# Exposure errors and etch depth in oxidation-based atomic layer etching

**Lecturer:** Our system is a model TiN film. Each cycle has two steps. Ozone converts the top of the nitride to oxide, and a removal step then takes oxide and leaves nitride untouched. We want to know how an error in the ozone exposure becomes an error in etch depth.

**Student:** What do you mean by exposure?

**Lecturer:** The integral of ozone partial pressure over the pulse, $J=\int p\,dt$. Here are the premises for everything that follows:

- The oxide thickness $x$ grows as $dx/dt=p\,f(x)$, where $f$ is positive and falls as $x$ grows.
- The temperature is uniform, so $f$ is the same function everywhere on the wafer.
- An exposure error $d$ means that $J$ becomes $J(1+d)$.
- Etch depth means the thickness of nitride consumed.

## Problem 1. From oxide thickness to etch depth

**Lecturer:** The oxide holds $n_\mathrm{ox}$ titanium atoms per volume and the nitride $n_\mathrm{nit}$, both constant. No titanium leaves during oxidation. Each removal step clears all the oxide. Relate the relative depth error to the relative oxide error.

### Solution

**Student:** The oxide doesn't have the thickness of the nitride it came from. Doesn't that spoil a direct comparison?

**Lecturer:** Count titanium. An oxide of thickness $X$ contains $n_\mathrm{ox}X$ atoms per area, and these came from a nitride thickness $z$ with $n_\mathrm{nit}z=n_\mathrm{ox}X$. Hence

$$z=\nu X,\qquad \nu=\frac{n_\mathrm{ox}}{n_\mathrm{nit}}.$$

**Student:** So $\nu$ cancels in the relative error: $\delta z/z=\delta X/X$.

**Lecturer:** Yes. Since every pulse starts on bare nitride, every cycle repeats the same $X(J)$. To first order the relative depth error is therefore $s\,d$, with the sensitivity

$$s=\frac{J}{X}\frac{dX}{dJ}.$$

## Problem 2. Parabolic oxidation

**Lecturer:** Take $f(x)=b/(2x)$ with constant $b$. Find $X(J)$ and $s$ for a pulse that starts on bare nitride.

### Solution

**Student:** I separate the variables:

$$\int_0^X\frac{2x}{b}\,dx=J\quad\Rightarrow\quad X=\sqrt{bJ}.$$

The logarithm of $X$ is half the logarithm of $J$ plus a constant, so $s=1/2$.

**Lecturer:** The relative depth error is $d/2$ to first order.

**Student:** Would a longer pulse make it smaller?

**Lecturer:** No. The value $1/2$ contains neither $J$ nor $b$. A longer pulse raises $X$ and its absolute error by the same factor.

## Problem 3. Logarithmic oxidation

**Lecturer:** Now take $f(x)=\kappa e^{-x/L}$, with constant $\kappa$ and a length $L$ that doesn't depend on pressure. Find $X(J)$ and $s$.

### Solution

**Student:** The same separation gives

$$\int_0^X\frac{e^{x/L}}{\kappa}\,dx=\frac{L}{\kappa}\left(e^{X/L}-1\right)=J.$$

With $u=\kappa J/L$ this becomes

$$X=L\ln(1+u).$$

**Lecturer:** At constant pressure $k=\kappa p$ is the initial growth rate, and $u=kt/L$. Now the sensitivity.

**Student:** Because $u$ is proportional to $J$, I can differentiate with respect to $u$:

$$s=\frac{u}{X}\frac{dX}{du}=\frac{u}{(1+u)\ln(1+u)}.$$

**Lecturer:** So the relative depth error is $d\,u/[(1+u)\ln(1+u)]$ to first order.

**Student:** Does it matter whether the error sits in the pressure or in the pulse time?

**Lecturer:** Not at constant pressure. Both enter through the product $pt$, so equal relative errors in either one change $u$ equally.

## Problem 4. Which law gives the more uniform etch?

**Lecturer:** Express the logarithmic sensitivity through $\xi=X/L$, and find where it drops below the parabolic value.

### Solution

**Student:** A logarithm is flatter than a square root. Why isn't the answer "everywhere"?

**Lecturer:** Test that on a thin oxide. Insert $1+u=e^{\xi}$:

$$s(\xi)=\frac{1-e^{-\xi}}{\xi}.$$

What is the limit for small $\xi$?

**Student:** The numerator tends to $\xi$, so $s$ tends to 1. That is twice the parabolic value.

**Lecturer:** The reason is in the rate law. For $x$ much smaller than $L$ the exponential is close to 1, and the oxide grows in proportion to exposure. Next, show that $s$ falls steadily.

**Student:** The derivative is

$$\frac{ds}{d\xi}=\frac{(1+\xi)e^{-\xi}-1}{\xi^2},$$

and it is negative because $e^{\xi}>1+\xi$ for $\xi>0$. For large $\xi$, $s$ tends to zero. So it crosses $1/2$ once.

**Lecturer:** The root of $1-e^{-\xi}=\xi/2$ with $\xi>0$ is $\xi=1.59$, which corresponds to $u=3.92$. Logarithmic growth gives the smaller first-order error if the oxide grown per pulse is thicker than 1.59 times $L$. For a thinner oxide, parabolic growth does.

## Problem 5. Cycles that leave some oxide behind

**Lecturer:** Change the removal step. It now takes a fixed oxide thickness $R$ if that much is present, and all the oxide otherwise. Let $X>R$, where $X$ is still the thickness one pulse grows on bare nitride. Find the steady cycle for both laws, show that it is stable, and find its depth error.

### Solution

**Student:** The next pulse starts on leftover oxide, so it grows less. Doesn't the exposure still decide how much?

**Lecturer:** Let $r$ be the residual oxide before a pulse and $y$ the thickness after it. Then

$$\int_r^y\frac{dx}{f(x)}=J,\qquad r_\text{next}=y-R.$$

In a steady cycle $r_\text{next}=r$, so $y-r=R$. What does that say?

**Student:** The oxide grown in the cycle equals the oxide removed. The depth per cycle is $\nu R$, and $J$ has dropped out.

**Lecturer:** So the depth error per steady cycle is zero. It vanishes to first order, and also for a finite $d$, provided that $R$ is unchanged and the residual stays positive.

**Student:** You've assumed that a steady cycle exists.

**Lecturer:** Then construct it. For parabolic growth the integral gives $y^2-r^2=bJ$. Put $y=r+R$:

$$r_*=\frac{bJ-R^2}{2R}.$$

For logarithmic growth it gives $e^{y/L}-e^{r/L}=u$, so

$$r_*=L\ln\frac{u}{e^{R/L}-1}.$$

**Student:** The first is positive if $\sqrt{bJ}>R$, and the second if $L\ln(1+u)>R$. Both conditions say $X>R$.

**Lecturer:** Now stability. Differentiate the integral with respect to $r$ at fixed $J$:

$$\frac{1}{f(y)}\frac{dy}{dr}-\frac{1}{f(r)}=0\quad\Rightarrow\quad\frac{dr_\text{next}}{dr}=\frac{f(y)}{f(r)}.$$

**Student:** Since $y>r$ and $f$ falls, this slope lies between 0 and 1. A small deviation from $r_*$ shrinks each cycle and keeps its sign.

**Lecturer:** At the steady cycle the slope is $r_*/(r_*+R)$ for parabolic growth and $e^{-R/L}$ for logarithmic growth.

**Student:** And if I start far away, on bare nitride?

**Lecturer:** A slope below 1 makes $r_\text{next}-r$ a falling function of $r$ that vanishes at $r_*$. Below $r_*$ the residual therefore rises. A positive slope keeps it from jumping past $r_*$. The sequence rises, is bounded, and converges to the one steady value.

## Problem 6. Where does the exposure error go?

**Lecturer:** Start from bare nitride and run $N$ cycles with $X>R$. Find the total depth, and the settled depth difference between a site with exposure $J$ and one with $(1-g)J$, where $0<g<1$. Both sites keep residual oxide.

### Solution

**Student:** If the steady depth per cycle is the same at both sites, is there any difference left?

**Lecturer:** The first cycles aren't steady. Use a balance: all oxide ever grown has either been removed or is still there. With $r_N$ left after cycle $N$,

$$Z_N=\nu\,(NR+r_N).$$

**Student:** The term $NR$ is common to both sites, so the difference is $\nu$ times the difference in residual oxide.

**Lecturer:** Insert the two steady residuals. For parabolic growth

$$\Delta Z=\nu\,\frac{g\,bJ}{2R},$$

and for logarithmic growth

$$\Delta Z=\nu L\ln\frac{1}{1-g}.$$

**Student:** So the error is stored in the residual oxide.

**Lecturer:** Yes, as an offset that doesn't grow with the number of cycles. With complete removal the difference is repeated in every cycle and grows in proportion to $N$.

## Problem 7. A 10 percent ozone gradient across the wafer

**Lecturer:** The ozone pressure at the far edge of the wafer is 10 percent below that at the near edge throughout the pulse. The pulse time is the same at both edges, so the far exposure is $(1-g)J$ with $g=10$ percent, and $d=-g$.

The model film has these assumed parameters:

- oxide per pulse on bare nitride at the near edge, $X=1.5$ nm under either law
- logarithmic length $L=0.5$ nm
- nitride consumed per oxide thickness, $\nu=0.6$
- fixed removal in the residual-oxide process, $R=1.0$ nm at both edges

Compare both laws, first with complete removal over 50 cycles and then with residual oxide.

### Solution

**Student:** For complete removal I need $u$ at the near edge. It is $e^{X/L}-1=19.1$, and the sensitivity is $s=0.317$. The parabolic one is $1/2$.

**Lecturer:** Here $X/L=3.0$ lies above the crossing value 1.59, so logarithmic growth gives the smaller error. Now go beyond first order.

**Student:** The far edge grows $X\sqrt{1-g}=1.42$ nm under the parabolic law and $L\ln[1+(1-g)u]=1.45$ nm under the logarithmic one. Over $N$ cycles the depth difference is $N\nu$ times the shortfall in oxide.

| Complete removal | Parabolic | Logarithmic |
|---|---|---|
| First-order depth shortfall, $s\,g$ (percent) | 5 | 3.17 |
| Shortfall from the full law (percent) | 5.13 | 3.33 |
| Near-edge depth after 50 cycles (nm) | 45 | 45 |
| Depth difference after 50 cycles (nm) | 2.31 | 1.50 |

**Student:** Why do the full laws give more than the first-order estimate in both columns?

**Lecturer:** Both curves $X(J)$ are concave, so each lies below its tangent at the near-edge exposure. A finite step down in exposure thus costs more oxide than the tangent predicts.

**Student:** Now residual oxide. Even the far edge grows more than $R$ on bare nitride, so both edges keep oxide. The steady depth per cycle is $\nu R=0.600$ nm at both edges.

**Lecturer:** And the offset from the first cycles follows from Problem 6, with $bJ=X^2$ for the parabolic law.

| Residual oxide | Parabolic | Logarithmic |
|---|---|---|
| Steady residual, near edge (nm) | 0.625 | 0.547 |
| Steady residual, far edge (nm) | 0.512 | 0.494 |
| Difference in depth per steady cycle (nm) | 0 | 0 |
| Settled difference in total depth (nm) | 0.0675 | 0.0316 |

**Student:** That comparison flatters the second process. It etches less per cycle, so I need more cycles for the same depth.

**Lecturer:** You do: 75 steady cycles remove what 50 cycles of complete removal take at the near edge. But the settled difference doesn't contain $N$, so the added cycles don't widen it.

**Student:** How steep may the gradient become before this protection ends?

**Lecturer:** The far edge must still grow more than $R$ on bare nitride. For parabolic growth that requires $(1-g)X^2>R^2$, and for logarithmic growth $(1-g)u>e^{R/L}-1$. So

$$g<1-\frac{R^2}{X^2}=55.6\ \text{percent},\qquad g<1-\frac{e^{R/L}-1}{u}=66.5\ \text{percent},$$

respectively. The given gradient meets both conditions.

**Student:** And past the limit?

**Lecturer:** The far edge is then stripped bare in every cycle and etches $\nu X_\text{far}$, which is less than $\nu R$. Its depth follows its exposure again, with the sensitivity of Problem 2 or Problem 3. Within the limit, the model film etches by the same depth per steady cycle at both edges, under either oxidation law.

With fixed removal, the depth difference between the edges stays at zero up to a gradient of 55.6 percent for parabolic growth and 66.5 percent for logarithmic growth, and then rises; with complete removal it rises from the start. The curves give the near-edge depth minus the far-edge depth per steady cycle against $g$, with $X=1.5$ nm at the near edge, $L=0.5$ nm, $\nu=0.6$ and $R=1.0$ nm held fixed.

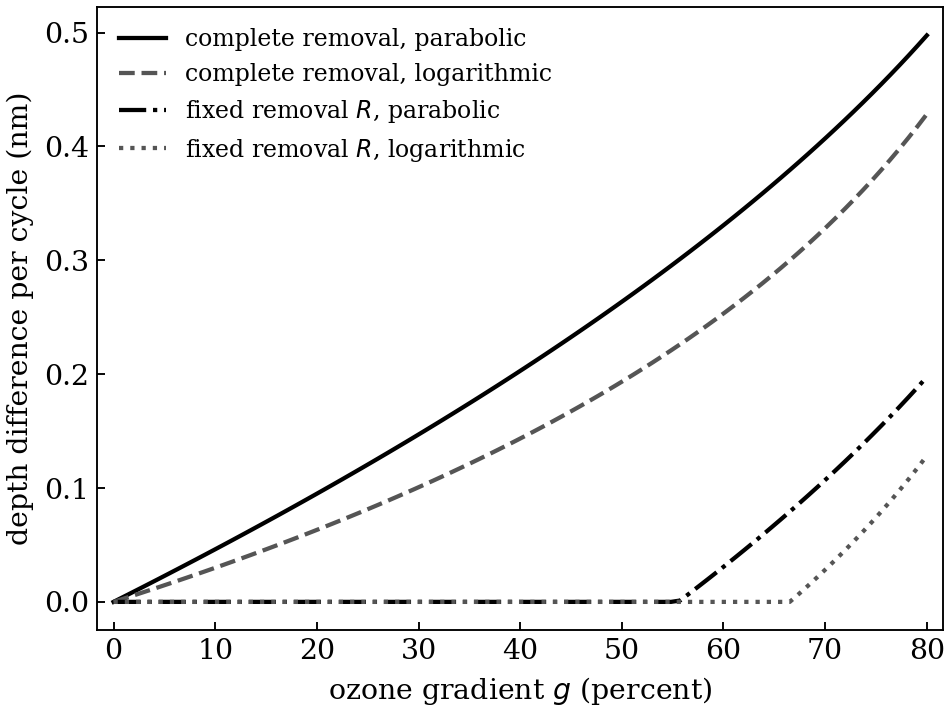

